APPENDIX. PARSONS–ZOBEL ANALYSIS IN A TWO-LEVEL MODEL OF THE INNER LAYER

Statement

Let C be the differential capacitance of an ideally polarizable metal electrode in a 1:1 electrolyte, C_i that of the inner layer and C_d that of the diffuse layer, each per unit true area. If C_i depends on the electrode charge density σ and not on the salt concentration c, then at fixed σ and varying c

1/C = 1/C_i(σ) + 1/C_d(σ, c).   (1)

A plot of 1/C against 1/C_d at fixed σ is a straight line of slope 1 and intercept 1/C_i(σ). If the surface has the roughness factor R = (true area)/(projected area), with a length scale much larger than the Debye length, and C is referred to projected area, the line at the point of zero charge (pzc) has slope 1/R and intercept 1/(R C_i).

Below, (1) is derived and then evaluated for an inner layer made of two-level dipoles. Roughness enters through a surface with two kinds of facet.

Conventions and premises

SI units are used. The elementary charge is e > 0, σ is the charge density on the metal, and x is the distance from the outer Helmholtz plane into the solution. The region between the metal and this plane has thickness d and contains no ions. The solution has a uniform permittivity ε = ε_r ε₀ and point ions of charge ±e, each with bulk number density n = N_A c, which obey the Poisson–Boltzmann equation. The potential ψ(x) vanishes in the bulk, and φ₂ = ψ(0). The electrode potential is

E = φ_i + φ₂ + constant,   (2)

where φ_i is the potential of the metal minus that of the outer Helmholtz plane. The constant collects the terms that do not depend on σ; it may depend on c.

Diffuse layer

The Poisson–Boltzmann equation is ε ψ″ = 2en sinh(eψ/kT). Multiplication by ψ′ and integration from the bulk, where ψ and ψ′ vanish, give

(ε/2) ψ′² = 2nkT [cosh(eψ/kT) − 1] = 4nkT sinh²(eψ/2kT).

The decaying solution has ψ′ = −(8nkT/ε)^(1/2) sinh(eψ/2kT). Gauss's law, σ = −ε ψ′(0), then yields

σ/A = 2 sinh(eφ₂/2kT),  A = (2εkTn)^(1/2).   (3)

Differentiation at fixed c, with cosh² = 1 + sinh², gives

C_d = dσ/dφ₂ = (e/2kT)(σ² + 4A²)^(1/2).   (4)

At σ = 0 this becomes C_d = eA/kT = ε/λ_D, with the Debye length λ_D = (εkT/2ne²)^(1/2).

General argument

Differentiation of (2) with respect to σ at fixed c gives dE/dσ = dφ_i/dσ + dφ₂/dσ. With 1/C = dE/dσ and 1/C_i = dφ_i/dσ this is the sum of reciprocals in (1). When c is then varied at fixed σ, the first term stays constant by premise, and the slope is 1.

The converse also follows. If the points for a set of concentrations lie on a line of unit slope at a given σ, then 1/C − 1/C_d has the same value for all of them, so C_i at that σ does not vary over the set.

Two-level inner layer

The inner layer has permittivity ε_i = κε₀ and holds N dipoles per unit area. Each dipole has two states, with normal component +p (pointing into the solution) or −p. The dipoles do not interact with one another and feel the field σ/ε_i. Their energies are

E± = ∓(b kT + pσ/ε_i),

where the number b expresses a preference for one orientation at zero charge. The sum over the two states gives the free energy per unit area

g(σ) = σ²d/(2ε_i) − NkT ln[2 cosh θ],  θ = b + pσ/(ε_i kT).   (5)

The reversible work of charging is dg = φ_i dσ, hence

φ_i = σd/ε_i − (Np/ε_i) tanh θ,   (6)

1/C_i = d/ε_i − [Np²/(ε_i² kT)] / cosh²θ.   (7)

With b independent of c, (7) contains σ but not c, as the premise of (1) requires. Since 1/cosh²θ ≤ 1, C_i is positive at every charge if Np² < ε_i d kT.

Equations (3) and (6) give the electrode potential in closed form:

E = σd/ε_i − (Np/ε_i) tanh θ + (2kT/e) arsinh[(σ/A)/2] + constant.   (8)

Numbers for a flat electrode

The temperature is 298 K, and the concentrations are 1, 10 and 100 mM. The assumed parameters are ε_r = 80, κ = 6, d = 0.3 nm, N = 5 nm⁻², b = 0.5 and p = eℓ with ℓ = 0.012 nm. All results below belong to this model system. The parameters satisfy Np² < ε_i d kT.

The Debye length falls from 9.71 nm at the lowest concentration to 0.971 nm at the highest. The inner-layer capacitance from (7) is 0.228 F/m² at σ = 0 and 0.217 F/m² at σ = 0.02 C/m². At σ = 0 the diffuse layer carries no potential drop, and the dipoles contribute φ_i = −0.0836 V at each concentration.

Table 1. Reciprocal capacitances of the flat electrode in m²/F. The charge σ₁ is 0.02 C/m².

c (mM) | 1/C_d, σ = 0 | 1/C, σ = 0 | 1/C_d, σ = σ₁ | 1/C, σ = σ₁
1 | 13.71 | 18.10 | 2.524 | 7.131
10 | 4.334 | 8.730 | 2.209 | 6.817
100 | 1.371 | 5.766 | 1.209 | 5.816

The columns for 1/C are derivatives of (8). The slope between the first and last rows is 1.000 at σ = 0 and 1.000 at σ₁. The intercepts are 4.395 m²/F and 4.607 m²/F, the two values of (7). A change of charge therefore shifts the line and leaves its slope at 1.

Two-facet rough electrode

The smallest rough surface for this purpose is a row of straight ridges whose two sides are inclined by ±α to the mean plane. Each side has a true area larger than its projection by 1/cos α, so R = 1/cos α. The ridge period is taken to be so large compared with λ_D and d that the edges contribute nothing to the charge per period. Each facet then carries the planar double layer described by (8). Both facets have the same potential and the same properties, hence the same σ.

The charge per projected area is σ_a = Rσ, and the capacitance per projected area is C_a = dσ_a/dE = R C. With (1) and (4),

1/C_a = 1/[R C_i(σ_a/R)] + (2kT/e)(σ_a² + 4R²A²)^(−1/2).   (9)

At σ_a = 0 the last term equals 1/(R C_d), so

1/C_a = 1/(R C_i) + (1/R)(1/C_d).   (10)

This is the general statement for the pzc. The ratio of slope to intercept is C_i per true area, with R cancelled.

For α = 40° the roughness factor is R = 1.305. The slope of (10) is 0.7660, its intercept is 3.367 m²/F, and their ratio returns C_i = 0.228 F/m², the value of the flat electrode.

Rough electrode away from the pzc

Let the abscissa be computed from the charge per projected area, X = (2kT/e)(σ_a² + 4A²)^(−1/2). The first term of (9) is constant at fixed σ_a. Differentiating the second term and X with respect to A and dividing gives the local slope

m = d(1/C_a)/dX = R² [(σ_a² + 4A²)/(σ_a² + 4R²A²)]^(3/2).   (11)

For R > 1 it rises from 1/R when |σ_a| ≪ A to R² when |σ_a| ≫ RA. The plot is then curved. Setting m = 1 in (11) and solving for the charge gives

σ_a² = 4A² R^(4/3)/(1 + R^(2/3)).   (12)

Table 2. The two-facet electrode. The charge σ₁ per projected area is 0.02 C/m²; reciprocal capacitances are in m²/F.

c (mM) | 1/C_a, σ_a = 0 | X, σ_a = σ₁ | 1/C_a, σ_a = σ₁ | m, σ_a = σ₁
1 | 13.87 | 2.524 | 5.985 | 1.64
10 | 6.687 | 2.209 | 5.522 | 1.32
100 | 4.417 | 1.209 | 4.463 | 0.885

At σ₁ the slope of the chord between the first two rows is 1.47, and between the last two rows it is 1.06. By (12), m passes through 1 at c = 43.8 mM. Reading the first chord slope as 1/R would give R = 0.680, which is less than 1 and thus contradicts the definition of R.

The concentration c is varied in the figure, which shows the local slope m of (11) at fixed σ_a = 0.02 C/m², α = 40°, T = 298 K and ε_r = 80. With rising c the slope falls from near R² to near 1/R, and it equals 1 only at the concentration given by (12).

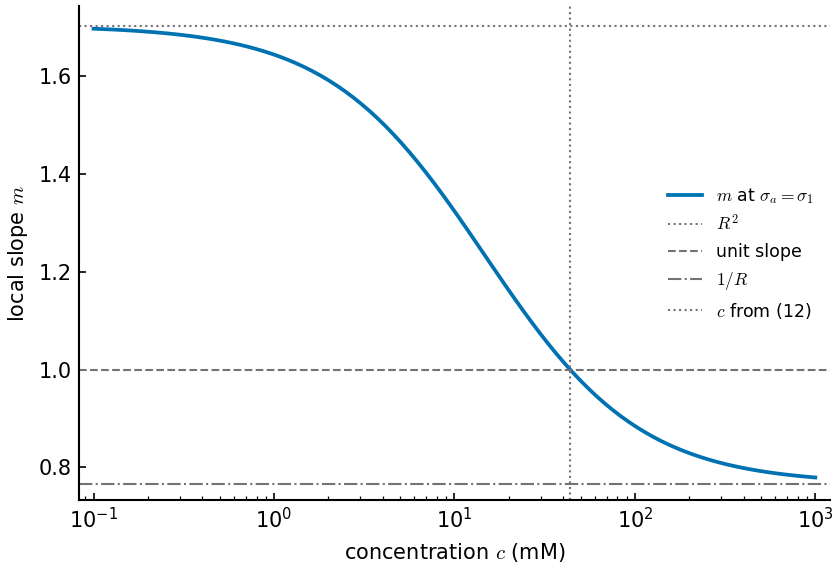

The curvature disappears if the abscissa is computed from the true charge density σ_a/R. Equation (9) then reads

1/C_a = (1/R)[1/C_i(σ_a/R) + 1/C_d(σ_a/R, c)],   (13)

a line of slope 1/R at each fixed σ_a. This form requires R as an input, which (10) supplies from the data at the pzc.

A flat electrode that imitates roughness

The premise on C_i can be broken within the same model. Let the orientation parameter be b at the lowest concentration and b′ at the highest, on a flat electrode at σ = 0. Denote the difference of 1/C_d between these two concentrations by ΔX > 0. From (1) and (7), the slope through the two points is

m_b = 1 − [Np²/(ε_i² kT)] [1/cosh²b − 1/cosh²b′]/ΔX.   (14)

If |b′| > |b|, the slope is less than 1. With the assumed value b′ = 1 it is 0.9527, and reading it as 1/R would give R = 1.050 for a surface with R = 1. A slope below 1 at the pzc therefore does not by itself identify roughness.

Comparison with the general statement

For the flat electrode, the two-level model gives the unit slope at both charges, while its intercept follows the charge-dependent C_i of (7). The details of the dipoles enter the intercept and cancel from the slope, as the general argument requires of any function φ_i(σ). For the two-facet electrode, the pzc line has slope 1/R and intercept 1/(R C_i). At nonzero charge the same straight line requires the diffuse-layer capacitance to be evaluated at the charge per true area.

These results hold under the premises used: a Poisson–Boltzmann diffuse layer of point ions with uniform permittivity, no ions in the inner layer, C_i independent of c, and, for the rough surface, facets large compared with λ_D and d.